# Midband dissipation loss: what "first order" leaves out

A matched all-pole band-pass filter has prototype values $g_1,\dots,g_n$, unit terminations, fractional bandwidth $F$ and the same unloaded quality factor $Q_u$ in each resonator. To first order in $1/Q_u$ its midband loss in decibels is

$$L_1=K\,\frac{\sum_k g_k}{FQ_u}=K\,\frac{\omega_0\tau(\omega_0)}{Q_u},\qquad K=\frac{10}{\ln 10}.\tag{1}$$

Here $K$ = 4.343, $\omega_0$ is the centre angular frequency and $\tau$ is the group delay of the lossless filter. The assumption examined below is that the loss in decibels is linear in $1/Q_u$. The other premises are kept throughout.

**On "the same unloaded quality factor".** Take time dependence $e^{j\omega t}$ and a ladder of constant lumped elements between two resistances $Z_0$. Odd $k$ labels a series resonator with inductance $\ell_k=g_kZ_0/(F\omega_0)$ and series resistance $\omega_0\ell_k/Q_u$. Even $k$ labels a shunt resonator with capacitance $C_k=g_k/(F\omega_0Z_0)$ and parallel conductance $\omega_0C_k/Q_u$. Each is tuned to $\omega_0$. The normalised series impedances and shunt admittances then equal $g_kp$, where

$$p=j\Omega+\delta,\qquad \Omega=\frac1F\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right),\qquad \delta=\frac{1}{FQ_u}.$$

Dissipation shifts the prototype's complex frequency by $\delta$, whatever the size of $\delta$. At midband $p=\delta$, so the expansion parameter is $1/(FQ_u)$.

**On "matched" and "all-pole".** The chain matrix of branch $k$ is

$$M_k=\begin{pmatrix}1&g_kp\\0&1\end{pmatrix}\ (k\text{ odd}),\qquad M_k=\begin{pmatrix}1&0\\g_kp&1\end{pmatrix}\ (k\text{ even}).$$

With $M=M_1M_2\cdots M_n$ and the unit vector $u=(1,1)^T/\sqrt2$, the transmission between unit terminations is $S_{21}=1/D(p)$, where $D=u^TMu$ is half the sum of the entries of $M$. At $p=0$ the matrix $M$ is the identity, so the lossless filter is matched at midband. With dissipation the midband loss is

$$L=K\ln\left[D(\delta)^2\right].\tag{2}$$

When the product is multiplied out, two successive off-diagonal factors of the same kind give zero, and each alternating sequence contributes with weight $1/2$. Let $G_s$ be the sum of the series $g_k$, $G_p$ the sum of the shunt $g_k$, and $G=G_s+G_p$. Then

$$D(p)=1+\tfrac12Gp+\tfrac12G_sG_p\,p^2+\tfrac12Wp^3+\cdots,$$

where $W$ is the sum of $g_ig_kg_l$ over $i<k<l$ with $k-i$ and $l-k$ both odd.

**Where the assumption enters.** Write $D=\prod_k(1-p/p_k)$, with $p_k$ the poles of the prototype's transmission. Expanding the logarithm of each factor gives

$$\ln D(p)=\sum_{m\ge1}a_mp^m,\qquad a_m=-\frac1m\sum_kp_k^{-m},\tag{3}$$

which converges for $|p|<\min_k|p_k|$. Expanding the logarithm of the polynomial instead, with $\Delta=G_s-G_p$, gives

$$a_1=\frac G2,\qquad a_2=-\frac{\Delta^2}{8},\qquad a_3=\frac W2-\frac{GG_sG_p}{4}+\frac{G^3}{24}.\tag{4}$$

The loss is the sum of the terms $L_m=2\delta^m a_mK$. The assumption enters at one step: this sum is cut off after $m=1$. What remains is $KG\delta$, the first form of (1).

**On the group-delay form of (1).** Putting $p=j\Omega$ in (3) separates the lossless response into phase lag and attenuation:

$$\arg D=a_1\Omega-a_3\Omega^3+\cdots,\qquad \ln|D|^2=-2a_2\Omega^2+2a_4\Omega^4+\cdots.\tag{5}$$

Since $d\Omega/d\omega=2/(F\omega_0)$ at midband, $\tau(\omega_0)=2a_1/(F\omega_0)=G/(F\omega_0)$. This gives the second form of (1), so both forms rest on the same truncation. By (5), the even-order corrections are fixed by the lossless attenuation curve and the odd-order ones by the lossless phase.

**The first correction.** Keeping $a_2$ gives

$$L=\frac{KG}{FQ_u}-\frac K4\left(\frac{g_1-g_2+g_3-\cdots}{FQ_u}\right)^2+O(\delta^3).\tag{6}$$

The correction depends on the alternating sum $\Delta$, because the polynomial's coefficient $G_sG_p/2$ and the logarithm's $-G^2/8$ combine into a square. Relative to $L_1$ it is $-\Delta^2\delta/(4G)$.

**On its sign.** Dissipation also disturbs the match. In terms of the entries of $M$,

$$S_{11}=\frac{M_{11}+M_{12}-M_{21}-M_{22}}{2D}=\frac{\Delta\,\delta}{2}+O(\delta^2).$$

The mismatch loss $-K\ln(1-|S_{11}|^2)$ therefore starts as $+K\Delta^2\delta^2/4$, equal and opposite to the correction in (6). Adding the mismatch loss to (1) would double its second-order error. Equation (2) already contains the reflection.

**When the second-order term vanishes.** A Butterworth prototype has $|D(j\Omega)|^2=1+\Omega^{2n}$ and poles $p_k=-e^{j\theta_k}$, with $\theta_k=(2k-n-1)\pi/(2n)$. The sum in (3) is geometric:

$$a_m=\frac{(-1)^{m+1}\sin(m\pi/2)}{m\sin(m\pi/2n)},\qquad 1\le m<2n.$$

For $n\ge2$ this gives $a_2=0$, and the first correction is cubic:

$$L_3=-K\,\frac{2\delta^3}{3\sin(3\pi/2n)}.\tag{7}$$

For $n=3$ the ratio $L_3/L_1$ is $-\delta^2/6$.

**The direction of the error at any $\delta$.** By the Cauchy–Schwarz inequality and the submultiplicativity of the spectral norm, $D(\delta)$ is at most the product of the norms of the $M_k$. With $x=g_k\delta$, the matrix $M_k^TM_k$ has determinant 1 and trace $2+x^2$. Its eigenvalues are thus $\exp[\pm2\operatorname{arsinh}(x/2)]$, and the norm of $M_k$ is $\exp[\operatorname{arsinh}(x/2)]$. Because $\operatorname{arsinh}y<y$ for $y>0$,

$$L\le K\sum_k2\operatorname{arsinh}\frac{g_k\delta}{2}<L_1.\tag{8}$$

For this ladder, with positive $g_k$ and $\delta>0$, formula (1) overestimates the loss, whether or not the series (3) converges.

**The size for an on-chip filter.** Take a CMOS LC filter centred at 5 GHz with $Q_u$ = 12 and $F$ = 0.2, so that $\delta$ = 0.417. Model it by the ladder above, with an assumed order $n$ = 3 and two assumed responses. The numbers that follow belong to these models.

The Butterworth prototype has $g_1=g_3=1$, $g_2$ = 2 and $D=1+2p+2p^2+p^3$. Its bandwidth $F$ is taken between the half-power points, and its poles have modulus 1.

The Chebyshev prototype has an assumed ripple of $r$ = 0.1 dB, with $F$ taken between the ripple edges. Put $\varepsilon^2=10^{r/10}-1$ and $\eta=\sinh[\tfrac13\operatorname{arsinh}(1/\varepsilon)]$. Then

$$g_1=g_3=\frac1\eta,\qquad g_2=\frac{2\eta}{\eta^2+3/4},\qquad D=\left(1+\frac p\eta\right)\left(1+\frac{\eta p+p^2}{\eta^2+3/4}\right).$$

Since $4\eta^3+3\eta=1/\varepsilon$, these give $|D(j\Omega)|^2=1+\varepsilon^2(4\Omega^3-3\Omega)^2$ and $\Delta=6\varepsilon$. Equation (5) then yields $a_4=-3(2\varepsilon)^2-(3\varepsilon)^4/4$. Numerically $g_1$ = 1.032 and $g_2$ = 1.147. The nearest pole has modulus $\eta$ = 0.969, so $\delta$ lies inside the radius of convergence for both prototypes.

| Quantity | Butterworth | Chebyshev |
|---|---|---|
| Lossless delay $\tau(\omega_0)$, ns | 0.637 | 0.511 |
| First-order loss $L_1$, dB | 7.238 | 5.810 |
| $L_2$, dB | 0 | -0.158 |
| $L_3$, dB | -0.209 | 0.056 |
| $L_4$, dB | 0 | -0.076 |
| Full loss $L$ from (2), dB | 7.055 | 5.659 |
| Upper bound in (8), dB | 7.115 | 5.762 |

For the Butterworth model, (1) is too high by 0.183 dB, or 2.6 percent of the full loss. The cubic term (7) overcorrects, leaving the estimate 0.026 dB below $L$.

For the Chebyshev model, (1) is too high by 0.150 dB, or 2.7 percent. The corrected formula (6) lies 0.008 dB below $L$. This residue involves a cancellation: $L_3$ and $L_4$ have opposite signs, and each is larger in magnitude than the residue.

The overestimate $L_1-L$ is plotted against $\delta$ on logarithmic axes for both prototypes, with $n$ = 3 and a Chebyshev ripple of 0.1 dB, together with the leading terms $-L_3$ from (7) and $-L_2$ from (6). At small $\delta$ it grows as $\delta^3$ for the Butterworth response and as $\delta^2$ for the Chebyshev response, so (1) is much more accurate there for the Butterworth filter. The two full curves cross a little below the on-chip value $\delta$ = 0.417, which is why the two models show errors of similar size.

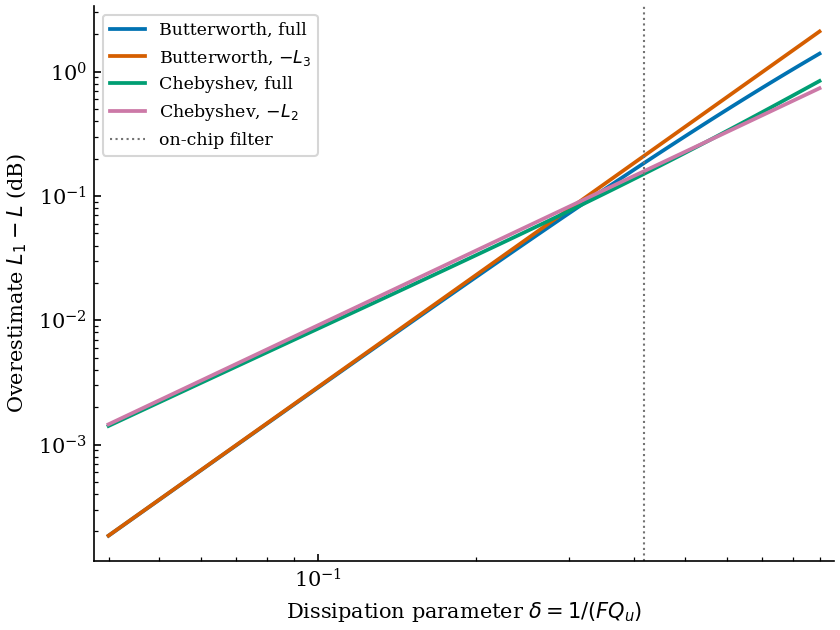

**Reading the formula backwards.** Solving (1) for the quality factor, with the full loss inserted, returns $Q_uL_1/L$, which exceeds $Q_u$ by (8). The two models return 12.3 and 12.3 for resonators whose quality factor is 12.